# Equal sticking and the wall formation of H₂, HCl and Cl₂

When H and Cl atoms recombine on a reactor wall, the statistical rule gives formation rates of H₂, HCl and Cl₂ in the proportion $G_H^2 : 2G_HG_{Cl} : G_{Cl}^2$. Here $G_H$ and $G_{Cl}$ are the fluxes of atoms striking the wall, per area and time. One premise of this rule is that both atoms stick equally well. Dropping it changes the product mix in first order, but the test ratio

$$K=\frac{W_{HCl}^2}{W_{H_2}W_{Cl_2}}$$

in second order. The rates $W$ count molecules formed per area and time.

## Wall model

Each wall site is empty or holds one atom. The fractions of sites are $\theta_0$ (empty), $\theta_H$ and $\theta_{Cl}$.

- An atom striking an empty site stays with the sticking probability $s_H$ or $s_{Cl}$.
- An atom striking an occupied site takes the adsorbed atom away as a molecule with the pickup probability $p$, the same for all four pairings. The site is then empty.
- Other impacts return the atom to the gas, and no other process changes the coverage.

With $G=G_H+G_{Cl}$, steady coverage requires

$$s_HG_H\theta_0=pG\theta_H,\qquad s_{Cl}G_{Cl}\theta_0=pG\theta_{Cl}.$$

## Where equal sticking enters

Dividing the two balances gives

$$\frac{\theta_H}{\theta_{Cl}}=\frac{s_H}{s_{Cl}}\,\frac{G_H}{G_{Cl}}.$$

This is the step that uses the assumption. If $s_H=s_{Cl}$, the adsorbed layer has the same composition as the arriving flux. Otherwise it is enriched in the atom that sticks better.

HCl forms in two ways: H picks up Cl, or Cl picks up H. The rates are therefore

$$W_{H_2}=pG_H\theta_H=\frac{\theta_0}{G}\,s_HG_H^2,$$

$$W_{HCl}=p(G_H\theta_{Cl}+G_{Cl}\theta_H)=\frac{\theta_0}{G}\,(s_H+s_{Cl})G_HG_{Cl},$$

$$W_{Cl_2}=pG_{Cl}\theta_{Cl}=\frac{\theta_0}{G}\,s_{Cl}G_{Cl}^2.$$

Equal sticking turns these into the statistical proportion, with $K=4$.

## The first correction

Describe the mismatch by

$$\varepsilon=\frac{s_H-s_{Cl}}{s_H+s_{Cl}}.$$

With the mean sticking probability $s$, this means $s_H=s(1+\varepsilon)$ and $s_{Cl}=s(1-\varepsilon)$. The fluxes cancel from the test ratio:

$$K=\frac{(s_H+s_{Cl})^2}{s_Hs_{Cl}}=\frac{4}{1-\varepsilon^2}\approx4(1+\varepsilon^2).$$

There is no linear term: the factors $1+\varepsilon$ for H₂ and $1-\varepsilon$ for Cl₂ multiply to $1-\varepsilon^2$, while the sum $s_H+s_{Cl}$ in the HCl rate stays at $2s$.

The product shares do have a linear term. Let $x=G_H/G$ be the H fraction of the atom flux. Dividing each rate by the sum of all three gives

$$f_{H_2}=\frac{(1+\varepsilon)x^2}{D},\quad f_{HCl}=\frac{2x(1-x)}{D},\quad f_{Cl_2}=\frac{(1-\varepsilon)(1-x)^2}{D},$$

with $D=1+\varepsilon(2x-1)$. To first order in $\varepsilon$,

$$f_{H_2}\approx x^2[1+2\varepsilon(1-x)],$$

$$f_{HCl}\approx2x(1-x)[1-\varepsilon(2x-1)],$$

$$f_{Cl_2}\approx(1-x)^2[1-2\varepsilon x].$$

The three corrections add up to zero, as shares must.

## Size for H and Cl atoms

Take a model plasma with equal densities $n$ of H and Cl atoms at a common temperature $T$. Let each wall flux be $n\bar v/4$, with the Maxwellian mean speed $\bar v=\sqrt{8k_BT/(\pi m)}$. Then $G_H/G_{Cl}=\sqrt{m_{Cl}/m_H}$. For masses of 1.008 amu and 35.45 amu, this flux ratio is 5.93, so $x=$ 0.856.

Assume sticking probabilities $s_H=$ 0.06 and $s_{Cl}=$ 0.04. They give $\varepsilon=$ 0.200.

| Quantity | Equal sticking | With first correction | Full expression |
|---|---:|---:|---:|
| H₂ share (%) | 73.2 | 77.4 | 76.9 |
| HCl share (%) | 24.7 | 21.2 | 21.6 |
| Cl₂ share (%) | 2.08 | 1.37 | 1.46 |
| $K$ | 4 | 4.16 | 4.17 |

By the full expressions, $K$ rises by 4.17%, while the Cl₂ share falls by 30.0% of its equal-sticking value. A value of $K$ near 4 therefore does not establish that the product shares are statistical.

$\varepsilon$ is varied in the plot at the fixed H fraction $x=$ 0.856, and the full expressions for $K$ and the three shares are each divided by their equal-sticking values. Near $\varepsilon=0$ the curve for $K$ is flat, while those for the shares are sloped, most steeply for Cl₂, so $K$ does not reveal a small shift in the product mix.

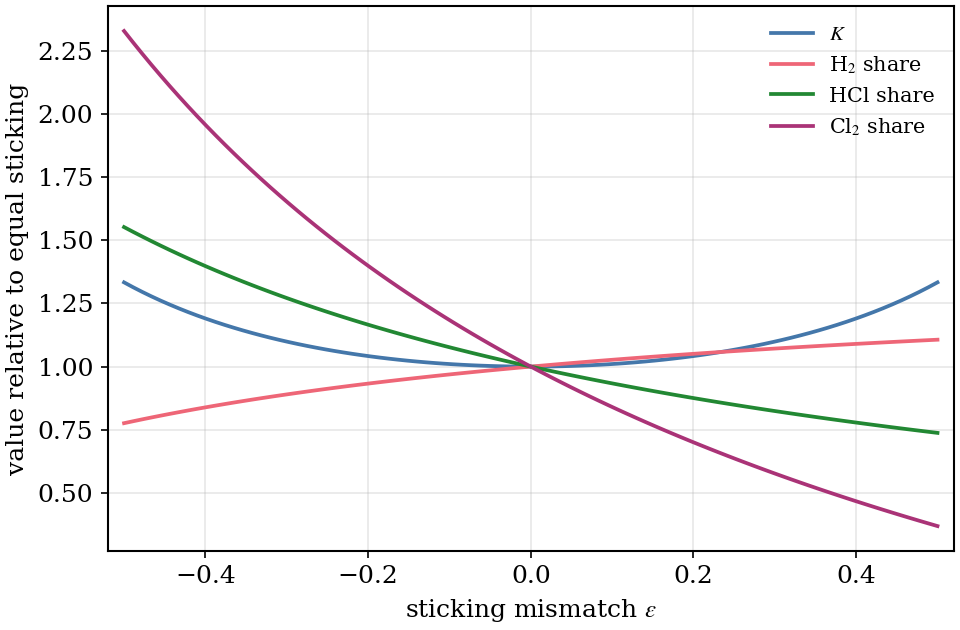

Nor does $K$ tell which atom sticks better, because it depends on $\varepsilon^2$. Exchanging the two assumed sticking probabilities leaves $K$ at 4.17, but changes the Cl₂ share from 1.46% to 2.91%. The direction follows from the rates and fluxes together:

$$\frac{s_H}{s_{Cl}}=\frac{W_{H_2}}{W_{Cl_2}}\left(\frac{G_{Cl}}{G_H}\right)^2.$$